Topological charge of an axisymmetric magnetic texture

At each line marked "Predict", write down an answer before reading on.

1. Texture and conventions

Take the Co layer of a Pt/Co/MgO stack to fill the x–y plane, with right-handed axes and z pointing from Pt to MgO. Model its magnetization direction as a field of unit vectors m(x, y), the same at every depth in the layer. The topological charge is defined by

Q = (1/4π) ∫ ρ dx dy, with ρ = m·(∂m/∂x × ∂m/∂y). (1)

Use polar coordinates x = r cos φ, y = r sin φ, with φ increasing counterclockwise as seen from +z. The textures considered here have the form

m = (sin θ cos Φ, sin θ sin Φ, cos θ), θ = θ(r), Φ = vφ + γ. (2)

The vorticity v is an integer, so that m returns to itself after one circuit of the origin. The helicity γ is a constant. The profile θ(r) lies between 0 and π, is continuously differentiable for r > 0, and has limits θ(0) and θ(∞). A prime denotes d/dr.

Let Q(r₁, r₂) be the integral (1) restricted to the ring r₁ ≤ r ≤ r₂, with r₁ > 0, and write θ₁ = θ(r₁) and θ₂ = θ(r₂). The integral over the plane means the limit r₁ → 0, r₂ → ∞.

The values of m lie on a unit sphere whose north pole is +z. At a point of this sphere, the unit vectors pointing south (increasing θ) and east (increasing Φ) are

s = (cos θ cos Φ, cos θ sin Φ, −sin θ),
e = (−sin Φ, cos Φ, 0).

They are perpendicular to each other and to m, and multiplying out the components gives

s × e = m. (3)

A Néel skyrmion with its core down has v = 1, θ(0) = π and θ(∞) = 0. Its in-plane magnetization points radially outward for γ = 0 and radially inward for γ = π.

2. Route A: find the density and integrate it

Step A1. Differentiate m.

Predict: a small change of θ and an equal small change of Φ both move the tip of m. Do they move it equally far?

Differentiating the components in (2) gives ∂m/∂θ = s and ∂m/∂Φ = sin θ e. The second displacement carries the factor sin θ, the radius of the circle of latitude. By the chain rule,

∂m/∂x = (∂θ/∂x) s + sin θ (∂Φ/∂x) e,
∂m/∂y = (∂θ/∂y) s + sin θ (∂Φ/∂y) e.

Step A2. Form the triple product.

Predict: the cross product of these two vectors has four terms. Which survive, and in what direction do they point?

The terms in s × s and e × e vanish. By (3), the other two lie along m, with opposite signs. Taking the scalar product with m and using m·m = 1 gives

ρ = sin θ [(∂θ/∂x)(∂Φ/∂y) − (∂θ/∂y)(∂Φ/∂x)]. (4)

Step A3. Insert the axial symmetry.

Predict: will γ or φ appear in ρ?

The polar coordinates have the derivatives

∂r/∂x = cos φ, ∂r/∂y = sin φ,
∂φ/∂x = −(sin φ)/r, ∂φ/∂y = (cos φ)/r.

For θ = θ(r) and Φ = vφ + γ it follows that

∂θ/∂x = θ′ cos φ, ∂θ/∂y = θ′ sin φ,
∂Φ/∂x = −(v/r) sin φ, ∂Φ/∂y = (v/r) cos φ.

The constant γ has disappeared on differentiation. The bracket in (4) becomes (v/r) θ′ (cos²φ + sin²φ), so φ disappears too:

ρ = (v/r) θ′ sin θ. (5)

Step A4. Integrate.

Predict: must θ(r) be specified before the integral can be done?

The area element is r dr dφ, and its factor r cancels the 1/r in (5). The integral over φ gives 2π, which leaves

Q(r₁, r₂) = (v/2) ∫ θ′ sin θ dr, taken from r₁ to r₂.

The integrand is the derivative of −cos θ(r) for any profile. The fundamental theorem of calculus gives

Q(r₁, r₂) = (v/2)(cos θ₁ − cos θ₂). (6)

Letting r₁ → 0 and r₂ → ∞ yields the result:

Q = (v/2)[cos θ(0) − cos θ(∞)]. (7)

The charge is independent of the helicity and of the course of the profile between its two end values.

3. Route B: count how often each direction occurs

This route starts again from (1) to (3) and uses none of (4) to (7).

Step B1. Read ρ as a ratio of areas.

Predict: the field m maps a small rectangle dx dy of the film onto a small patch of the sphere. How is the area of that patch related to ρ?

Differentiating m·m = 1 shows that ∂m/∂x and ∂m/∂y are both perpendicular to m. Their cross product therefore lies along m and equals ρm. The patch is the parallelogram spanned by (∂m/∂x) dx and (∂m/∂y) dy, so its area is |ρ| dx dy. The sign of ρ is positive if a counterclockwise circuit in the film maps to a counterclockwise circuit seen from outside the sphere, and negative if the sense is reversed.

Choose a target direction n on the sphere, and call each point of the ring at which m = n a preimage of n. Define the signed count

N(n) = sum of the signs of ρ over all preimages of n.

The area formula is the change-of-variables theorem for maps that need not be one-to-one. For a continuously differentiable map of a closed, bounded region it states that

∫ ρ dx dy over the ring = ∫ N(n) dΩ over the sphere, (8)

where dΩ is the element of solid angle.

By Sard's theorem, the targets that have a preimage with ρ = 0 form a set of zero area. The two poles and the two circles of latitude θ₁ and θ₂ also have zero area. Leave all these targets out, which does not change the right side of (8). If v = 0, the whole image lies on one meridian, which has zero area, and the charge vanishes. From here on take v ≠ 0.

Step B2. Find the preimages.

Predict: if n has polar angle α and azimuth β, how many preimages lie on a circle whose radius satisfies θ(r) = α?

The equation m = n splits into two conditions:

θ(r) = α, and vφ + γ = β modulo 2π.

As φ makes one turn, vφ + γ makes |v| turns at a constant rate and meets the value β a total of |v| times. Each such circle thus carries |v| preimages. Changing γ slides them around the circle and leaves their number unchanged.

Step B3. Give each preimage its sign.

Predict: what is the sign when θ decreases outward and v is positive?

In the film, the ordered pair of directions (outward, counterclockwise) has its cross product along +z. On the sphere, by (3), the ordered pair (south, east) has its cross product along the outward normal. The sign is therefore positive when the first pair maps onto the second.

An outward step leaves Φ fixed and moves m south if θ′ > 0, north if θ′ < 0. A counterclockwise step leaves θ fixed and moves m east if v > 0, west if v < 0. Reversing either motion reverses the orientation. Each preimage therefore has the sign of the product vθ′, which is negative in the case asked about.

The |v| preimages on one circle together contribute +v where θ rises through α, and −v where it falls through α. With U rising crossings and D falling crossings,

N = v(U − D).

Step B4. Add up the crossings.

Predict: can an extra wiggle in the profile change U − D?

For the targets retained, θ′ is nonzero at each crossing, since θ′ = 0 would make ∂m/∂r, and hence ρ, vanish there. The crossings are then isolated, and their number in the closed interval from r₁ to r₂ is finite. Because θ is continuous, rising and falling crossings alternate. A wiggle that leaves the end values fixed adds as many of one kind as of the other. The difference U − D is decided by the sides of α on which the profile starts and ends:

N = +v if θ₁ < α < θ₂,
N = −v if θ₂ < α < θ₁,
N = 0 if α lies outside the interval between θ₁ and θ₂.

Step B5. Measure the covered area.

Predict: on what part of the sphere is N nonzero, and what is its area?

It is the zone between the circles of latitude θ₁ and θ₂. By Archimedes' theorem, a zone of the unit sphere has an area of 2π times its height, here 2π|cos θ₁ − cos θ₂|.

If θ₁ < θ₂, the count is +v and the area is 2π(cos θ₁ − cos θ₂). If θ₁ > θ₂, the count is −v and the area is 2π(cos θ₂ − cos θ₁). If θ₁ = θ₂, the count is zero for all retained targets. In each case the right side of (8) equals 2πv(cos θ₁ − cos θ₂). Dividing by 4π and letting r₁ → 0 and r₂ → ∞ gives

Q = (v/2)[cos θ(0) − cos θ(∞)],

in agreement with (7).

4. The Néel skyrmion with its core down

Predict: find the sign of Q by each route. Does it differ between the outward and the inward Néel texture?

With v = 1, cos θ(0) = −1 and cos θ(∞) = +1, Route A gives

Q = (1/2)(−1 − 1) = −1.

In Route B the profile falls from π to 0, so the zone is the whole sphere and N = −1 on it. Both answers hold for γ = 0, for γ = π and for any other helicity.

To see where the charge lies, take the model profile

tan(θ/2) = sinh(R/w)/sinh(r/w),

with an assumed radius R = 30 nm and an assumed wall width w = 5 nm. The magnetization lies in the plane at r = R.

Predict: how much charge lies inside that circle?

Equation (6) with r₁ → 0 gives

Q(0, r) = −(1 + cos θ)/2 = −sinh²(r/w)/[sinh²(r/w) + sinh²(R/w)].

At r = R this is −1/2, since the disc covers the southern hemisphere once with negative orientation. In this model the ring from R − w to R + w holds a charge of −0.762. Numerical integration of the density in (1) out to r = 6R gives -1.0000.

Now take a made-up profile with the same end values and a fold in between, where ℓ is any positive length:

θ = π[1 − u(3 − 4u)²], with u = r/(r + ℓ).

Since dθ/du = −3π(1 − 4u)(3 − 4u), the angle falls from π to 0 at r = ℓ/3, rises back to π at r = 3ℓ, and then falls toward 0.

Predict: what does each route make of the fold?

By (6), the three regions carry the charges −1, +1 and −1. In Route B, a target on the equator has three preimages, at r/ℓ = 0.0718, 1 and 13.9, with the signs −, + and −. Each other retained target likewise has one preimage in each region. The sphere is covered three times, two of the coverings cancel, and Q is again −1.

The enclosed charge Q(0, r) = −(1 + cos θ)/2 is plotted against r/R on a logarithmic axis, for the model profile with R = 30 nm and w = 5 nm and for the folded profile with ℓ = R. The model skyrmion collects its charge in a single step around r = R, whereas the folded profile reaches −1 at r = ℓ/3, gives all of it back by r = 3ℓ, and collects it again farther out. Both curves approach −1, because the two profiles have the same end values.

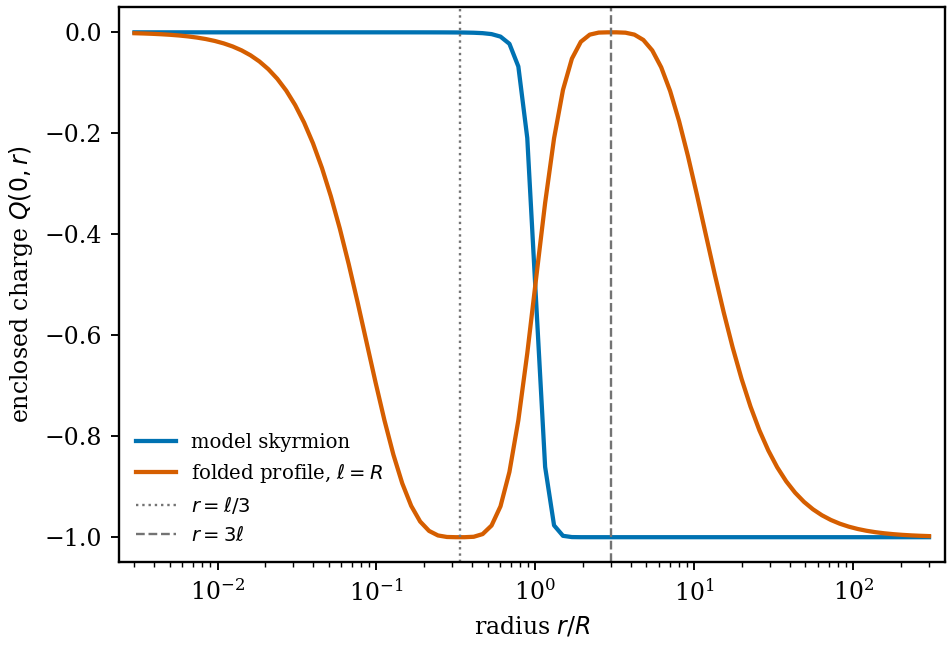

5. What each route assumes

Both routes assume a field of unit length with the form (2), a profile that is continuously differentiable for r > 0, and the existence of its two limits. Neither uses an energy, an equation of motion or a material constant, so (7) holds whether or not the texture is in equilibrium.

Both use the sign convention of (1). Exchanging the two derivatives reverses Q. So does reversing m, because ρ contains m three times: the skyrmion with v = 1 and its core up has Q = +1.

Route A rests on the chain rule and the fundamental theorem of calculus. Axial symmetry enters in step A3, where it makes the density independent of φ and turns the radial integrand into a derivative. The restriction 0 ≤ θ ≤ π is not used. Equation (7) therefore extends to profiles that leave this range, and a profile running from 2π to 0 has Q = 0. The integration does not use the fact that v is an integer either, although that condition is needed for m to be single-valued.

Route B rests on the area formula, Sard's theorem and the area of a spherical zone. Axial symmetry enters in step B2, where it splits m = n into a radial and an angular condition. That step needs an integer v to give |v| preimages per circle. It also needs 0 ≤ θ ≤ π, so that a direction away from the poles has one polar angle and one azimuth modulo 2π. The route uses the sign of ρ at the preimages and does not evaluate its magnitude.

Predict: has either route assumed that Q is an integer?

Neither has. For v ≠ 0, continuity of m at the origin requires sin θ(0) = 0, because the limit of m would otherwise depend on φ. A uniform magnetization at infinity requires sin θ(∞) = 0 for the same reason. With these two further premises each cosine in (7) is +1 or −1, and Q is one of the integers −v, 0 and v. Without them Q need not be an integer: a texture with v = 1, its core down and θ(∞) = π/2 covers one hemisphere and has Q = −1/2.